# LS multiplet and Zeeman intensities from the Wigner–Eckart theorem

## 1. Premises and conventions

An atomic **term** is a set of $(2L+1)(2S+1)$ states with orbital angular momentum $L$, total spin $S$ and further labels $\gamma$, which include the parity. A term splits into **levels** of total angular momentum $J$, and each level has $2J+1$ **sublevels** with projection $M$. The transitions between two terms form a **multiplet**, those between two levels a **line**, and a transition between two sublevels is a **component**.

Unprimed symbols refer to the upper state and primed symbols to the lower state. Angular momenta are in units of $\hbar$, other quantities are in SI units, and $e>0$. Phases follow the Condon–Shortley convention. The results hold under these premises:

1. **LS coupling.** The terms are eigenspaces of a spin-independent Hamiltonian that is invariant under rotation and inversion. Spin-dependent interactions separate the levels of a term, but mixing between terms is omitted.
2. **Nucleus.** The nucleus is a fixed point charge without spin.
3. **Electric-dipole (E1) emission.** The atom couples to free-space radiation, in first order, through $\mathbf D=-e\sum_i\mathbf r_i$, summed over the electrons.
4. **Weak field.** A magnetic field $B$ lies along $z$, with $\mu_B B$ much smaller than the intervals between levels ($\mu_B$ is the Bohr magneton). Energies are taken to first order in $B$ and states to zeroth order.
5. **Common frequency.** In emission rates, one angular frequency $\omega$ is used for the whole multiplet.
6. **Source.** For signal ratios, the emitters form a plasma in which all upper sublevels are equally populated and from which every photon escapes.

The spherical unit vectors and the corresponding dipole components are

$$\mathbf e_0=\hat{\mathbf z},\qquad \mathbf e_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad D_q=\mathbf e_q\cdot\mathbf D .$$

## 2. Separating out the orientation

Because $\mathbf D$ is a vector under rotations generated by $\mathbf J$, the Wigner–Eckart theorem applies. We use it in the form

$$\langle JM|D_q|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}\langle J\|D\|J'\rangle . \tag{1}$$

The array in parentheses is a 3j symbol. The reduced matrix element $\langle J\|D\|J'\rangle$ is independent of $M$, $M'$ and $q$. The 3j symbol vanishes unless $q=M-M'$ and $|J-J'|\le1\le J+J'$. The selection rules are therefore $\Delta M=0,\pm1$ and $\Delta J=0,\pm1$, with $J=0\to J'=0$ excluded.

For an allowed pair $J,J'$, the orthogonality of the 3j symbols gives, at fixed $M$ and at fixed $q$ respectively,

$$\sum_{q,M'}\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}^2=\frac1{2J+1},\qquad \sum_{M,M'}\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}^2=\frac13 . \tag{2}$$

Define the component strength as $s=|\langle JM|D_q|J'M'\rangle|^2$ and the line strength $\mathcal S(J,J')$ as the sum of $s$ over all components. By (2), the squared 3j symbols of a line add to one. Hence

$$\mathcal S(J,J')=|\langle J\|D\|J'\rangle|^2,\qquad s=\mathcal S(J,J')\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}^2 . \tag{3}$$

## 3. Parity and spin

Inversion changes $\mathbf D$ into $-\mathbf D$. For states of parities $p$ and $p'$, each equal to $\pm1$, a dipole matrix element thus equals $-pp'$ times itself. It vanishes unless **the parity changes**.

Next use the uncoupled states $|\gamma Lm,S\mu\rangle$, where $m$ and $\mu$ are the orbital and spin projections. The dipole contains no spin operator, so it commutes with $\mathbf S^2$, $S_z$ and $S_\pm$. The first two commutators make its matrix diagonal in $S$ and $\mu$, which gives the rule $\Delta S=0$. Commutation with $S_\pm$ makes the matrix independent of $\mu$.

The dipole is also a vector under rotations generated by $\mathbf L$. A second use of the Wigner–Eckart theorem gives

$$\langle\gamma Lm,S\mu|D_q|\gamma'L'm',S'\mu'\rangle=\delta_{SS'}\delta_{\mu\mu'}(-1)^{L-m}\begin{pmatrix}L&1&L'\\-m&q&m'\end{pmatrix}d , \tag{4}$$

where $d=\langle\gamma L\|D\|\gamma'L'\rangle$ is one number for the whole multiplet. The 3j symbol requires $\Delta L=0,\pm1$, with $L=0\to L'=0$ excluded.

## 4. The strength of each line

By premise 1, a sublevel is a combination of the uncoupled states of one term, with real Clebsch–Gordan coefficients $C$:

$$|JM\rangle=\sum_{m,\mu}C^{JM}_{Lm,S\mu}\,|\gamma Lm,S\mu\rangle .$$

Expand both sublevels in this way and insert (4). The Kronecker deltas remove one spin sum and leave

$$\langle JM|D_q|J'M'\rangle=d\,X,\qquad X=\sum_{m,m',\mu}C^{JM}_{Lm,S\mu}\,C^{J'M'}_{L'm',S\mu}\,(-1)^{L-m}\begin{pmatrix}L&1&L'\\-m&q&m'\end{pmatrix}.$$

Racah's recoupling identity contracts such a sum of three coupling coefficients into one 3j symbol and one 6j symbol, written in braces:

$$X=(-1)^{J-M}\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}(-1)^{L+S+J'+1}\sqrt{(2J+1)(2J'+1)}\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}.$$

The first phase and the 3j symbol are those of (1). Comparing the remaining factors identifies the reduced element:

$$\langle J\|D\|J'\rangle=(-1)^{L+S+J'+1}\sqrt{(2J+1)(2J'+1)}\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}d .$$

Its squared modulus is the line strength:

$$\boxed{\mathcal S(J,J')=(2J+1)(2J'+1)\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}^2|d|^2} \tag{5}$$

The radial wavefunctions enter through $d$, which cancels from every ratio of strengths within a multiplet. The 6j symbol divides the multiplet among its lines, and the 3j symbol in (3) divides each line among its components.

## 5. Sum rules

For an allowed pair $L,L'$, the orthogonality of the 6j symbols reads

$$\sum_{J'}(2J'+1)\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}^2=\frac1{2L+1}.$$

The symbol is unchanged when $(L,J)$ and $(L',J')$ are exchanged, so a matching relation holds for the sum over $J$. Applying both to (5) gives

$$\sum_{J'}\mathcal S(J,J')=\frac{2J+1}{2L+1}|d|^2,\qquad \sum_J\mathcal S(J,J')=\frac{2J'+1}{2L'+1}|d|^2 . \tag{6}$$

**The strengths of all lines that share a level add to a value proportional to that level's number of sublevels.** Since $\sum_J(2J+1)=(2L+1)(2S+1)$, the whole multiplet has strength $(2S+1)|d|^2$.

For ${}^2P\to{}^2S$, each upper level has one line. The first rule gives $\tfrac43|d|^2$ for $J=\tfrac32$ and $\tfrac23|d|^2$ for $J=\tfrac12$, a ratio of $2:1$.

For ${}^2D\to{}^2P$, the line $\tfrac52\to\tfrac12$ is forbidden, so three lines remain:

- The upper level $J=\tfrac52$ has one line, so $\mathcal S(\tfrac52,\tfrac32)=\tfrac65|d|^2$.
- The lower level $J'=\tfrac12$ has one line, so $\mathcal S(\tfrac32,\tfrac12)=\tfrac23|d|^2$.
- The two lines from $J=\tfrac32$ add to $\tfrac45|d|^2$, so $\mathcal S(\tfrac32,\tfrac32)=\tfrac2{15}|d|^2$.

The lines $\tfrac52\to\tfrac32$, $\tfrac32\to\tfrac32$ and $\tfrac32\to\tfrac12$ thus stand as $9:1:5$. Their sums by upper level stand as $9:6$, the ratio of the sublevel counts $6:4$.

## 6. Zeeman components

Write (3) as $s=b\,\mathcal S/(2J+1)$, where $b$ is $2J+1$ times the squared 3j symbol. By (2), the values of $b$ for one upper sublevel add to one, so they are branching fractions within the line. The standard closed forms of the rank-one 3j symbols give:

| Lower level | $b$ for $q=0$ ($\pi$ component) | $b$ for $q=\pm1$ ($\sigma^\pm$ components) |
|---|---|---|
| $J'=J-1$ | $\dfrac{J^2-M^2}{J(2J-1)}$ | $\dfrac{(J\pm M-1)(J\pm M)}{2J(2J-1)}$ |
| $J'=J$ | $\dfrac{M^2}{J(J+1)}$ | $\dfrac{(J\pm M)(J\mp M+1)}{2J(J+1)}$ |
| $J'=J+1$ | $\dfrac{(J+1)^2-M^2}{(J+1)(2J+3)}$ | $\dfrac{(J\mp M+1)(J\mp M+2)}{2(J+1)(2J+3)}$ |

The middle row adds a selection rule: $M=0\to M'=0$ is forbidden when $J=J'$.

With the electron spin $g$ factor set to 2, the field adds the energy $\mu_BB(L_z+2S_z)=\mu_BB(J_z+S_z)$. Within one level, the Wigner–Eckart theorem makes the matrix of $\mathbf S$ proportional to that of $\mathbf J$. Taking the scalar product with $\mathbf J$ fixes the constant:

$$\langle S_z\rangle=M\,\frac{\langle\mathbf S\cdot\mathbf J\rangle}{J(J+1)} .$$

Squaring $\mathbf L=\mathbf J-\mathbf S$ gives $2\langle\mathbf S\cdot\mathbf J\rangle=J(J+1)+S(S+1)-L(L+1)$. A sublevel therefore moves by $g\mu_BBM$, and a component moves from its line's zero-field frequency by $\Delta\nu$, where

$$g=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)},\qquad \Delta\nu=\frac{\mu_BB}{h}\,(gM-g'M') . \tag{7}$$

A level with $J=0$ has $M=0$ and no first-order shift.

## 7. From strengths to photon rates

Under premise 3, Fermi's golden rule gives the spontaneous emission rate per solid angle as

$$\frac{dA}{d\Omega}=\frac{3K}{8\pi}\sum_{\boldsymbol\epsilon}|\langle JM|\boldsymbol\epsilon\cdot\mathbf D|J'M'\rangle|^2,\qquad K=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}.$$

The sum runs over two orthonormal polarisations perpendicular to the viewing direction $\mathbf n$, which makes an angle $\theta$ with the field. Since $\mathbf D=\sum_q\mathbf e_q^*D_q$ and a component has a single $q$, its vector matrix element is proportional to $\mathbf e_q^*$. Removing the part along $\mathbf n$ leaves the factor $w_q=1-|\mathbf n\cdot\mathbf e_q|^2$:

$$\frac{dA}{d\Omega}=\frac{3K}{8\pi}\,s\,w_q,\qquad w_0=\sin^2\theta,\qquad w_{\pm1}=\frac{1+\cos^2\theta}{2}. \tag{8}$$

The $\pi$ components thus vanish along the field. Each $w_q$ integrates to $8\pi/3$ over the sphere, so a component has the total rate $A=Ks$.

Summing over lower sublevels with (2), and then over lower levels with (6), gives the rates from one upper sublevel:

$$A_{J\to J'}=\frac{K\,\mathcal S(J,J')}{2J+1},\qquad A_{\rm tot}=\sum_{J'}A_{J\to J'}=\frac{K|d|^2}{2L+1}. \tag{9}$$

Every sublevel of the upper term decays into the lower term at the same rate.

Now let each upper sublevel hold $N_0$ emitters (premise 6). By (2), each value of $q$ carries one third of a line's strength, and (8) gives $w_0+w_{+1}+w_{-1}=2$. The photon output $\Phi$ of a whole line therefore obeys

$$\frac{d\Phi}{d\Omega}=N_0\,\frac{3K}{8\pi}\cdot\frac{2\,\mathcal S(J,J')}{3}=\frac{N_0K}{4\pi}\,\mathcal S(J,J') . \tag{10}$$

A line summed over its components and polarisations is isotropic, and its signal is proportional to its strength.

## 8. Illustration: Li⁺, $1s2p\,{}^3P\to1s2s\,{}^3S$

Take a model Li⁺ ion that obeys premises 1 to 6, in a field of 0.01 T. The model has an assumed multiplet wavelength $\lambda=2\pi c/\omega$ of 550 nm. Its $2s$ and $2p$ orbitals are hydrogenic, with an assumed effective charge $\zeta$ of 2, which represents the nucleus screened by the inner electron. The $1s$ orbital is taken normalised and orthogonal to both. The absolute rates below belong to this model, while the ratios are independent of $\lambda$ and $\zeta$.

**Line strengths.** Here $L=1$, $L'=0$, $S=1$ and $J'=1$. The parity changes from odd to even, so the multiplet is allowed. The squared 6j symbol equals $1/9$ for each of $J=2,1,0$, and (5) becomes

$$\mathcal S(J,1)=\frac{2J+1}{3}|d|^2 .$$

By (10), the three line signals stand as $5:3:1$.

**Reduced element.** A triplet has a symmetric spin function, so its spatial function with outer orbital $a$ is antisymmetric:

$$\Psi_a=\frac{\phi_{1s}(1)\,\phi_a(2)-\phi_a(1)\,\phi_{1s}(2)}{\sqrt2}.$$

In the expansion of $\langle\Psi_{2p}|z_1+z_2|\Psi_{2s}\rangle$, every term containing an overlap of two different orbitals vanishes. The two remaining terms each equal $\tfrac12\langle2p|z|2s\rangle$.

With the Bohr radius $a_0$ and $\rho=\zeta r/a_0$, the radial functions are

$$R_{2s}=\left(\frac{\zeta}{a_0}\right)^{3/2}\frac{(2-\rho)\,e^{-\rho/2}}{2\sqrt2},\qquad R_{2p}=\left(\frac{\zeta}{a_0}\right)^{3/2}\frac{\rho\,e^{-\rho/2}}{2\sqrt6}.$$

The radial integral is

$$\mathcal R=\int_0^\infty R_{2p}R_{2s}\,r^3\,dr=\frac{a_0}{\zeta}\,\frac{2\cdot4!-5!}{8\sqrt3}=-\frac{3\sqrt3\,a_0}{\zeta}.$$

For $m=0$, the angular integral of the spherical harmonics is $\int Y_{10}^*\cos\theta\,Y_{00}\,d\Omega=1/\sqrt3$, so the matrix element of $D_0$ is $-e\mathcal R/\sqrt3$. Equation (4) gives $d/\sqrt3$ for the same element. Hence

$$d=-e\mathcal R=\frac{3\sqrt3\,ea_0}{\zeta},$$

which is 2.60 $ea_0$. Equation (9) then gives $A_{\rm tot}=Kd^2/3$, a rate of 2.74 × 10⁷ s⁻¹, with a decay time $1/A_{\rm tot}$ of 36.5 ns.

**Components.** Equation (7) gives $g=\tfrac32$ for ${}^3P_2$ and ${}^3P_1$, and $g'=2$ for ${}^3S_1$. The frequency unit $\mu_BB/h$ is 140 MHz.

For a detector at right angles to the field that responds equally to both polarisations, $w_0=1$ and $w_{\pm1}=\tfrac12$. The sum of $s\,w_q$ over the multiplet is $\tfrac23\cdot3d^2=2d^2$, so a component supplies the share $s\,w_q/(2d^2)$ of the signal. Each row below other than $0\to0$ has a mirror component $-M\to-M'$ with the same strength, rate and share, and the opposite shift.

| $J$ | $M\to M'$ | Type | $18s/d^2$ | Shift (MHz) | Rate $Ks$ (s⁻¹) | Share (%) |
|---|---|---|---|---|---|---|
| 2 | $2\to1$ | $\sigma^+$ | 6 | 140 | 2.74 × 10⁷ | 8.33 |
| 2 | $1\to0$ | $\sigma^+$ | 3 | 210 | 1.37 × 10⁷ | 4.17 |
| 2 | $0\to-1$ | $\sigma^+$ | 1 | 280 | 4.57 × 10⁶ | 1.39 |
| 2 | $1\to1$ | $\pi$ | 3 | −70.0 | 1.37 × 10⁷ | 8.33 |
| 2 | $0\to0$ | $\pi$ | 4 | 0 | 1.83 × 10⁷ | 11.1 |
| 1 | $1\to0$ | $\sigma^+$ | 3 | 210 | 1.37 × 10⁷ | 4.17 |
| 1 | $0\to-1$ | $\sigma^+$ | 3 | 280 | 1.37 × 10⁷ | 4.17 |
| 1 | $1\to1$ | $\pi$ | 3 | −70.0 | 1.37 × 10⁷ | 8.33 |
| 1 | $0\to0$ | forbidden | 0 | 0 | 0 | 0 |
| 0 | $0\to-1$ | $\sigma^+$ | 2 | 280 | 9.13 × 10⁶ | 2.78 |
| 0 | $0\to0$ | $\pi$ | 2 | 0 | 9.13 × 10⁶ | 5.56 |

With the mirror components included, the strengths leaving each upper sublevel add to 6 units of $d^2/18$, as (9) requires. The lines from $J=2$, 1 and 0 total 30, 18 and 6 units and supply 55.6 %, 33.3 % and 11.1 % of the detected photons, in the ratio $5:3:1$.

The plot below shows the half $\Delta\nu\ge0$ of each line's symmetric Zeeman pattern, seen at right angles to the field of 0.01 T, with the curves for $J=1$ and $J=2$ raised by 10 and 20 percentage points. Each component is drawn as a Gaussian whose height above its baseline is its share, with a full width at half maximum of 39 MHz chosen only for display. The $\pi$ components lie at zero and at 70 MHz and the $\sigma$ components farther out, and the $J=1$ line has no central peak because its $0\to0$ component is forbidden.

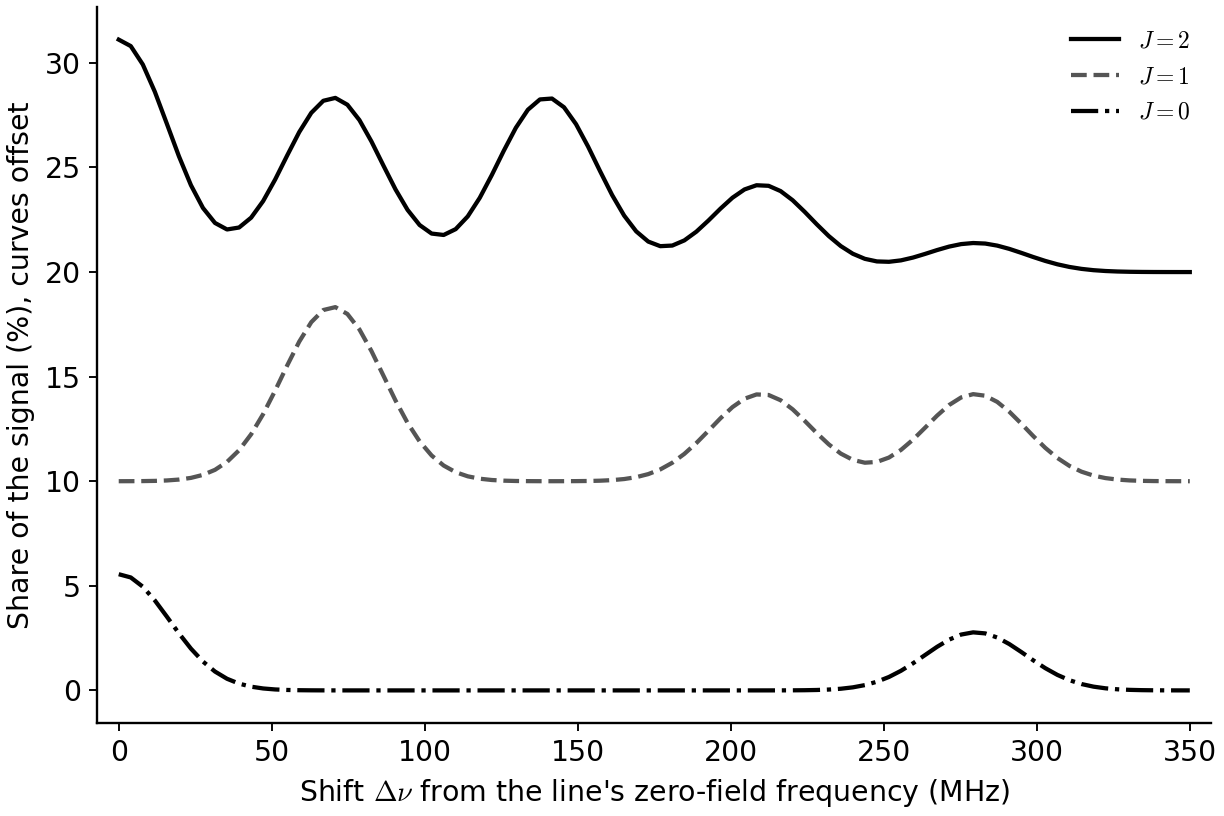

